Dear colleague,

With the two rate laws below, the current efficiency of your cobalt deposition is greatest when the metal current is the fraction $1-b/a$ of its limiting value, where $a$ and $b$ are the Tafel exponents of metal and hydrogen. Neither exchange current enters this fraction. I derive it first from the slope of the efficiency and then from an inequality that needs no derivative.

## Rate laws and conventions

Count cathodic current densities as positive. The cathodic polarisation is $u=E_M-E$, where $E$ is the electrode potential, free of ohmic drop, and $E_M$ is the equilibrium potential of the metal in the bulk solution. Take deposition to be first order in the metal ion, omit the reverse reaction, and let the ion arrive by steady diffusion across a layer fixed by the rotation of the disk. With surface and bulk concentrations $c_s$ and $c_b$,

$$i_M=i_k\,\frac{c_s}{c_b}=i_L\left(1-\frac{c_s}{c_b}\right),\qquad i_k=i_{M0}\,e^{au}.$$

Here $i_k$ is the kinetic current, $i_{M0}$ the exchange current and $i_L$ the limiting current. Eliminating $c_s/c_b$ gives

$$\frac1{i_M}=\frac1{i_L}+\frac1{i_{M0}\,e^{au}}.\tag{1}$$

Let hydrogen evolve independently of the metal, with no transport limit and no reverse reaction:

$$i_H=i_{H0}\,e^{bu}.\tag{2}$$

Both laws use the same $u$, so $i_{H0}$ is the hydrogen current at $E_M$. It equals the exchange current of hydrogen times $e^{b(E_H-E_M)}$, with $E_H$ the equilibrium potential of hydrogen. A result independent of $i_{H0}$ is therefore independent of that exchange current as well.

The five parameters $i_L$, $i_{M0}$, $i_{H0}$, $a$ and $b$ are positive constants, with $a>b$. No third reaction carries current, so the efficiency is

$$\Phi=\frac{i_M}{i_M+i_H}=\frac1{1+r},\qquad r=\frac{i_H}{i_M}.\tag{3}$$

I write $\theta=i_M/i_L$ and $p=b/a$, both of which lie between 0 and 1. A star marks a value at the optimum.

## First route: follow the logarithmic slopes

Differentiating (1) with respect to $u$ gives

$$-\frac1{i_M^2}\frac{di_M}{du}=-\frac{a}{i_k}.$$

Multiply by $-i_M$ and use $i_M/i_k=1-\theta$, which is (1) rearranged. Together with (2), this yields

$$\frac{d\ln i_M}{du}=a(1-\theta),\qquad \frac{d\ln i_H}{du}=b.\tag{4}$$

Depletion thus lowers the logarithmic slope of the metal current from $a$ towards zero, while that of hydrogen stays at $b$.

By (3), $\Phi/(1-\Phi)=i_M/i_H$. The logarithm of the left side has the derivative $(d\Phi/du)/[\Phi(1-\Phi)]$, and that of the right side has the difference of the two slopes in (4). Hence

$$\frac{d\Phi}{du}=\Phi(1-\Phi)\,\bigl[a(1-\theta)-b\bigr].\tag{5}$$

Since $0<\Phi<1$, the bracket decides the sign. By (4), $d\theta/du=a\theta(1-\theta)>0$, and by (1), $\theta$ runs from 0 to 1 as $u$ runs over the real axis. The bracket therefore falls steadily from $a-b>0$ to $-b<0$ and crosses zero once. The efficiency rises before the crossing and falls after it, so the crossing is the global maximum:

$$\boxed{\,i_M^*=\left(1-\frac ba\right)i_L\,}\tag{6}$$

The exchange currents are absent because a constant factor drops out of a logarithmic slope, and the bracket depends on the state of the electrode through $\theta$ alone. At the optimum the surface concentration is $c_s=(b/a)\,c_b$.

To find the polarisation, insert (6) into $i_k=i_L\theta/(1-\theta)$. This gives $i_k^*=(a/b-1)\,i_L$, or

$$u^*=\frac1a\ln\frac{(a-b)\,i_L}{b\,i_{M0}}.\tag{7}$$

Then $e^{bu^*}=[(1-p)i_L/(p\,i_{M0})]^p$, and dividing the hydrogen current (2) by (6) gives

$$r^*=\frac{i_{H0}}{[(1-p)\,i_L]^{1-p}\,[p\,i_{M0}]^{p}},\qquad \Phi^*=\frac1{1+r^*}.\tag{8}$$

Differentiating (5) once more at the point where its bracket vanishes gives the curvature of the maximum,

$$\left.\frac{d^2\Phi}{du^2}\right|_{u^*}=-\Phi^*(1-\Phi^*)\,b\,(a-b).$$

## Second route: bound the hydrogen loss

Start again from (1) to (3). Maximising $\Phi$ means minimising $r$, and multiplying (1) by $i_H$ splits $r$ into a transport term and a kinetic term:

$$r=\frac{i_H}{i_L}+\frac{i_H}{i_k}=\frac{i_{H0}}{i_L}\,e^{bu}+\frac{i_{H0}}{i_{M0}}\,e^{-(a-b)u}.\tag{9}$$

The first grows with $u$ and the second decays. The weighted inequality of the arithmetic and geometric means states that, for positive $X$ and $Y$ and a weight $0<w<1$,

$$(1-w)X+wY\ \ge\ X^{1-w}\,Y^{w},$$

with equality if and only if $X=Y$. Its left side becomes $r$ if we set

$$X=\frac{i_H}{(1-w)\,i_L},\qquad Y=\frac{i_H}{w\,i_k}.$$

The right side then contains $u$ through an exponential with the exponent

$$\bigl[(1-w)\,b-w\,(a-b)\bigr]u=(b-wa)\,u.$$

Choose $w=b/a=p$, which is an admissible weight because $a>b>0$. The exponent vanishes, and one and the same bound holds at every polarisation:

$$r\ \ge\ G,\qquad G=X^{1-p}\,Y^{p}=\frac{i_{H0}}{[(1-p)\,i_L]^{1-p}\,[p\,i_{M0}]^{p}}.\tag{10}$$

The ratio $X/Y=p\,i_k/[(1-p)\,i_L]$ is proportional to $e^{au}$, so it takes the value 1 at a single polarisation. There the bound is reached, and $G$ is the global minimum of $r$.

At that point $X=Y=r$, because a weighted mean of two equal numbers is their common value. Written out, $X=r$ reads

$$\frac{i_H}{(1-p)\,i_L}=\frac{i_H}{i_M}.$$

The hydrogen current cancels and leaves $i_M=(1-b/a)\,i_L$, which is (6). The condition $X=Y$ reproduces (7), and $G$ is the $r^*$ of (8). On this route the exchange currents drop out because the weight that removes $u$ is fixed by the two exponents.

The same construction gives the loss away from the optimum. At any polarisation $X=r\theta/(1-p)$ and $Y=r(1-\theta)/p$. Substituting these into $G=X^{1-p}Y^p$ yields

$$\frac{r}{r^*}=\left(\frac{1-p}{\theta}\right)^{1-p}\left(\frac{p}{1-\theta}\right)^{p}.\tag{11}$$

The factor by which you raise the hydrogen loss per unit of metal when you miss the optimum is thus set by $\theta$ and $b/a$, and it too is free of both exchange currents.

## What each route assumes

**Both routes** use the reciprocal sum (1), a hydrogen current unaffected by deposition, and the absence of a third reaction. Both also need $u^*$ to lie within the interval of polarisation on which you adopt (1) and (2). If it lies outside, the best efficiency within the interval is at the end nearest $u^*$. By (7), a cathodic optimum, $u^*>0$, requires $i_{M0}<(a/b-1)\,i_L$. The exchange current of the metal therefore decides whether the optimum can be reached, although it does not change the fraction in (6).

**The first route is local.** It needs differentiable currents, but its condition for a stationary point does not need constant exponents. Let $\tilde a$, $\tilde b$ and $\tilde\ell$ be the local values of $d\ln i_k/du$, $d\ln i_H/du$ and $d\ln i_L/du$. Differentiating $1/i_M=1/i_L+1/i_k$ now gives

$$\frac{d}{du}\ln\frac{i_M}{i_H}=\tilde a\,(1-\theta)+\tilde\ell\,\theta-\tilde b,$$

so that, for $\tilde a\ne\tilde\ell$, the efficiency is stationary where

$$\theta=\frac{\tilde a-\tilde b}{\tilde a-\tilde\ell}.$$

With constant $i_L$, the form of (6) survives for curved Tafel lines. The slopes must then be taken at the stationary point, whose position can depend on $i_{M0}$. Constant slopes were used to make the fraction $\theta^*$ independent of $i_{M0}$ and to prove that there is a single maximum. This route also covers $a\le b$: the bracket in (5) is then negative throughout, and the efficiency falls with increasing polarisation.

**The second route is global.** It takes no derivative and needs no separate proof that the stationary point is a maximum. In exchange it uses the constant logarithmic slopes of the two terms in (9) from the outset, to choose a single weight that removes $u$ from the bound. It also needs $a>b>0$ for both weights to be positive.

Its inequality, $i_H\ge r^*i_M$, can be integrated over area and time. If (1) and (2) hold at each point and instant with the same five parameters, the hydrogen and metal charges obey $Q_H\ge r^*Q_M$. Under that premise, no distribution of polarisation over the disk and no programme in time gives a charge efficiency above $\Phi^*$.

## A model of your cobalt disk

For cobalt from dilute sulfate take $a/b=$ 1.3. Equation (6) puts the optimum at a metal current of 0.231 times $i_L$, where the surface concentration is 0.769 times the bulk value.

For the remaining parameters I assume $b=$ 20 V⁻¹, which makes $a=$ 26 V⁻¹, together with $i_{M0}=$ 0.01 mA/cm², $i_{H0}=$ 0.005 mA/cm² and, at a reference rotation rate, $i_L=$ 10 mA/cm². The potentials, currents and efficiencies below belong to this model. I also take laminar flow, a large Schmidt number and enough supporting electrolyte to suppress migration. Levich's law then makes $i_L$ proportional to the square root of the rotation rate.

The total current to set on your galvanostat is

$$i^*=i_M^*+i_H^*=(1-p)\,i_L\,(1+r^*),\tag{12}$$

which depends on both exchange currents through $r^*$. In the table, $\theta^*$ comes from a direct numerical maximisation of (3), and the other columns come from (7), (8) and (12).

| Case | $\theta^*$ | $u^*$ (mV) | $\Phi^*$ (%) | $i^*$ (mA/cm²) |
|---|---|---|---|---|
| Reference | 0.231 | 219 | 85.2 | 2.71 |
| Rotation rate × 4 | 0.231 | 246 | 87.1 | 5.30 |
| $i_{M0}$ × 10 | 0.231 | 131 | 97.1 | 2.38 |
| $i_{H0}$ × 10 | 0.231 | 219 | 36.5 | 6.33 |

Quadrupling the rotation rate doubles $i_L$ and with it the optimal deposition rate. It raises $u^*$ by $(\ln 2)/a$, or 26.7 mV, and multiplies $r^*$ by $2^{-(1-p)}$, or 0.852.

Equation (11) gives the cost of plating faster at a fixed rotation rate. In the reference case, running at $\theta=1/2$ multiplies the hydrogen loss per unit of metal by 1.17 and lowers the efficiency from 85.2 % to 83.1 %. At $\theta=9/10$ the factor is 3.51, and your efficiency falls to 62.1 %.

The fraction $\theta$ is varied over its whole range in the figure, which shows the efficiency from (3), (8) and (11) for the four cases of the table, all with $a/b=$ 1.3. The rotation rate and the exchange currents change the height of the curve, but every maximum lies at $\theta^*=$ 0.231. The maxima are broad, so a small miss costs you little, whereas the efficiency drops steeply as the metal current nears its limit.

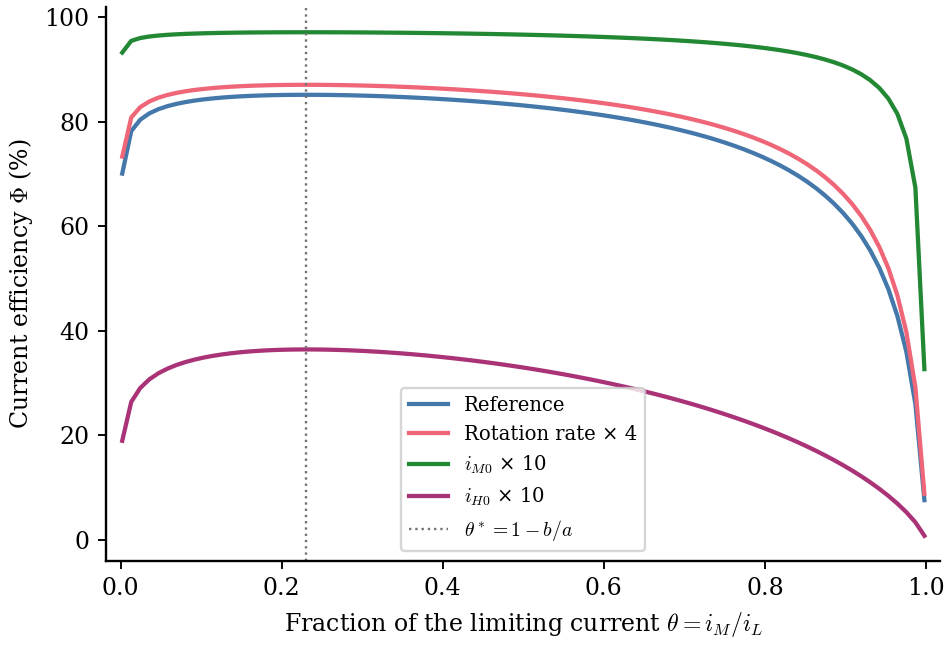

